## Ignition of a pulsed nitrogen inductive source through a fixed match

### Problem

A pulsed inductive source in nitrogen is driven at 27.12 MHz. During each pulse the generator holds the forward power at $P_f$ = 50 W. The match is lossless and its elements are fixed. They are set so that no power is reflected at the steady density $n_s$ of the pulse. The plasma volume is $V$ = 0.01 m³, and the density left from the preceding pulse is $n_0$ = 5 × 10⁷ cm⁻³.

The nitrogen plasma and its coil are described by a model with these assumed parameters:

- coil loss resistance $R_c$ = 1 Ω;
- plasma resistance, referred to the coil, at the steady density: $R_s$ = 6 Ω;
- electron momentum-transfer collision frequency $\nu$ = 1.5 × 10⁸ s⁻¹;
- energy spent per electron–ion pair produced, all plasma losses included: $\varepsilon$ = 250 eV;
- lifetime of a pair $\tau$ = 40 µs.

Find

1. the fraction of the forward power that reaches the plasma, as a function of density, and the steady density;
2. the division of the power at the start of the pulse;
3. the initial growth rate, and the condition for growth from a small density;
4. the time to reach 0.9 $n_s$, compared with the time at constant absorbed power.

**Premises.** Phasors are peak amplitudes with time factor $e^{j\omega t}$. The coil current follows the density quasi-statically. Coupling is inductive, the plasma current flows in a loop of fixed length $\ell$ and cross-section $A$, and the geometric self-inductance of this loop is set to zero. The quantities $\nu$, $\varepsilon$ and $\tau$ are constant.

### Solution

**1. Power fraction and steady density**

*Plasma impedance.* The electron momentum equation gives the current density $J=ne^2E/[m(\nu+j\omega)]$. The loop impedance is therefore

$$Z_2=\frac{E\ell}{JA}=L_e(\nu+j\omega),\qquad L_e=\frac{m\ell}{ne^2A}.$$

With mutual inductance $M$, the loop equation $0=Z_2I_2+j\omega MI$ adds $\omega^2M^2/Z_2$ to the coil impedance:

$$\frac{\omega^2M^2}{Z_2}=R_p\left(1-j\frac{\omega}{\nu}\right),\qquad R_p=\frac{\omega^2M^2\nu}{L_e(\nu^2+\omega^2)}.$$

Since $L_e\propto 1/n$, the resistance is proportional to density. With $x=n/n_s$, $R_p=R_sx$. The plasma also lowers the coil reactance by $(\omega/\nu)R_p$.

*Source seen by the coil.* A constant forward wave on a line of resistive impedance is equivalent to a source of constant voltage behind that impedance. Through the fixed match, the coil sees a Thévenin source of constant voltage $V_0$, resistance $R_0$ and reactance. Let $X$ be the sum of this reactance and that of the loaded coil. At $n_s$ the input of the match is conjugately matched. In a lossless network the output is then conjugately matched too, so

$$R_0=R_c+R_s,\qquad X=X_i(1-x),\qquad X_i=\frac{\omega}{\nu}R_s .$$

All the forward power enters the coil circuit at $x=1$, hence $P_f=|V_0|^2/(8R_0)$. At any density the current is $I=V_0/(R_0+R_c+R_p+jX)$, and the plasma receives $P_p=\tfrac12|I|^2R_p$. Thus

$$\boxed{\frac{P_p}{P_f}=\frac{4R_0R_p}{(R_0+R_c+R_p)^2+X^2}=\frac{4R_0R_sx}{D(x)}}$$

$$D(x)=(R_0+R_c+R_sx)^2+X_i^2(1-x)^2 .$$

*Numbers.* The source resistance is $R_0$ = 1 Ω + 6 Ω = 7 Ω. The ratio $\omega/\nu$ is 1.14, which gives $X_i$ = 1.14 × 6 Ω = 6.82 Ω.

At $x=1$ the fraction is $R_s/R_0$ = 0.857. In the steady state, production balances loss, $P_fR_s/R_0=\varepsilon Vn_s/\tau$, so

$n_s$ = (50 W × 0.857 × 40 µs) / (250 eV × 0.01 m³) = 4.28 × 10⁹ cm⁻³.

**2. Power at the start of the pulse**

The initial density ratio is $x_0=n_0/n_s$ = 0.0117. The plasma resistance is then 0.0701 Ω and the detuning is 6.74 Ω. The coil loss follows from the same current, $P_c/P_f=4R_0R_c/D$, and the remainder is reflected.

| Density | Plasma (W) | Coil (W) | Reflected (W) |
|---|---|---|---|
| $n_0$ | 0.888 | 12.7 | 36.4 |
| $n_s$ | 42.9 | 7.14 | 0 |

As $x\to0$, $D$ tends to the constant $D_0=(R_0+R_c)^2+X_i^2$, so the plasma power vanishes linearly with $R_p$.

**3. Initial growth**

The density obeys $dn/dt=P_p/(\varepsilon V)-n/\tau$. Dividing by $n_s$ and using the steady balance gives

$$\frac{dx}{dt}=\frac{x}{\tau}\left[\frac{4R_0^2}{D(x)}-1\right].$$

Because $R_0+R_c+R_s=2R_0$, the difference $4R_0^2-D$ has the factor $1-x$:

$$4R_0^2-D(x)=(1-x)(a+bx),$$

$$a=R_s(3R_0+R_c)-X_i^2,\qquad b=R_s^2+X_i^2 .$$

At small $x$ the growth is exponential, with rate

$$\gamma=\frac{a}{\tau D_0}.$$

Here $a$ = 85.5 Ω² and $D_0$ = 110 Ω², so $\gamma$ = 1.94 × 10⁴ s⁻¹ and the e-folding time is 51.7 µs.

Growth from a small density requires $a>0$. Inserting $R_0=R_c+R_s$ and $X_i=(\omega/\nu)R_s$ turns this into

$$\left(\frac{\omega}{\nu}\right)^2<3+\frac{4R_c}{R_s}.$$

The left side is 1.29 and the right side is 3.67, so the density grows. Since $b>0$, the factor $a+bx$ stays positive, and growth continues at every density between $n_0$ and $n_s$. With the same resistances and the match again set at $n_s$, a collision frequency below 8.90 × 10⁷ s⁻¹ would make $a$ negative: a small initial density would then decay although the match is perfect at $n_s$.

The plasma power $P_p$ is plotted against $n/n_s$ for $\nu$ = 1.5 × 10⁸ s⁻¹ and for two thirds of the limiting collision frequency, 5.93 × 10⁷ s⁻¹, together with the loss $\varepsilon Vn/\tau$; the forward power is 50 W, and $R_c$ = 1 Ω and $R_s$ = 6 Ω are held fixed. At the higher collision frequency the absorbed power exceeds the loss at every density between zero and $n_s$. At the lower one it first lies below the loss and crosses it at an intermediate density, so only a plasma that starts above this crossing grows to $n_s$.

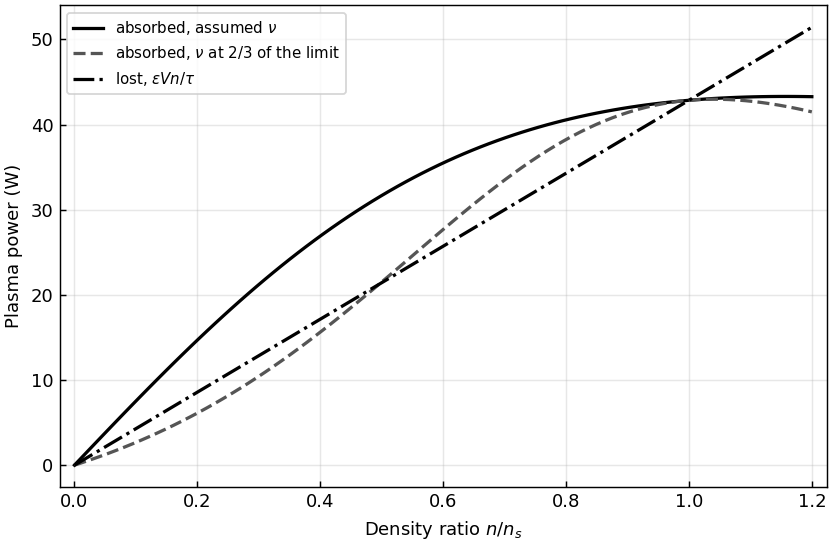

**4. Rise time**

Separating variables gives

$$\frac{t}{\tau}=\int_{x_0}^{x_1}\frac{D(x)\,dx}{x(1-x)(a+bx)} .$$

The partial fractions follow from $D(0)=D_0$, from $D=4R_0^2$ at both $x=1$ and $x=-a/b$, and from $a+b=4R_0R_s$:

$$\frac{t}{\tau}=\frac{D_0}{a}\ln\frac{x_1}{x_0}+\frac{R_0}{R_s}\ln\frac{1-x_0}{1-x_1}-\frac{R_0b}{R_sa}\ln\frac{a+bx_1}{a+bx_0}.$$

With $b$ = 82.5 Ω² and $x_1$ = 0.9, the three terms are 5.61, 2.67 and −0.690. Their sum times 40 µs gives

**$t$ = 304 µs.**

If the plasma absorbed its steady power from the start, the balance would be $dx/dt=(1-x)/\tau$, and the time would be

$$t_c=\tau\ln\frac{1-x_0}{1-x_1},$$

which equals 91.6 µs. The rise through the fixed match takes 3.31 times as long as at constant absorbed power.

The sign of this difference does not depend on the chosen numbers. The absorbed power is $4R_0^2x/D$ times its steady value, and

$$D-4R_0^2x=(1-x)\left[(R_0+R_c)^2-R_s^2x+X_i^2(1-x)\right].$$

For $0<x<1$ the bracket is positive because $R_0+R_c>R_s$. The plasma therefore absorbs less than its steady power at every density below $n_s$, and its density rises more slowly than at constant absorbed power.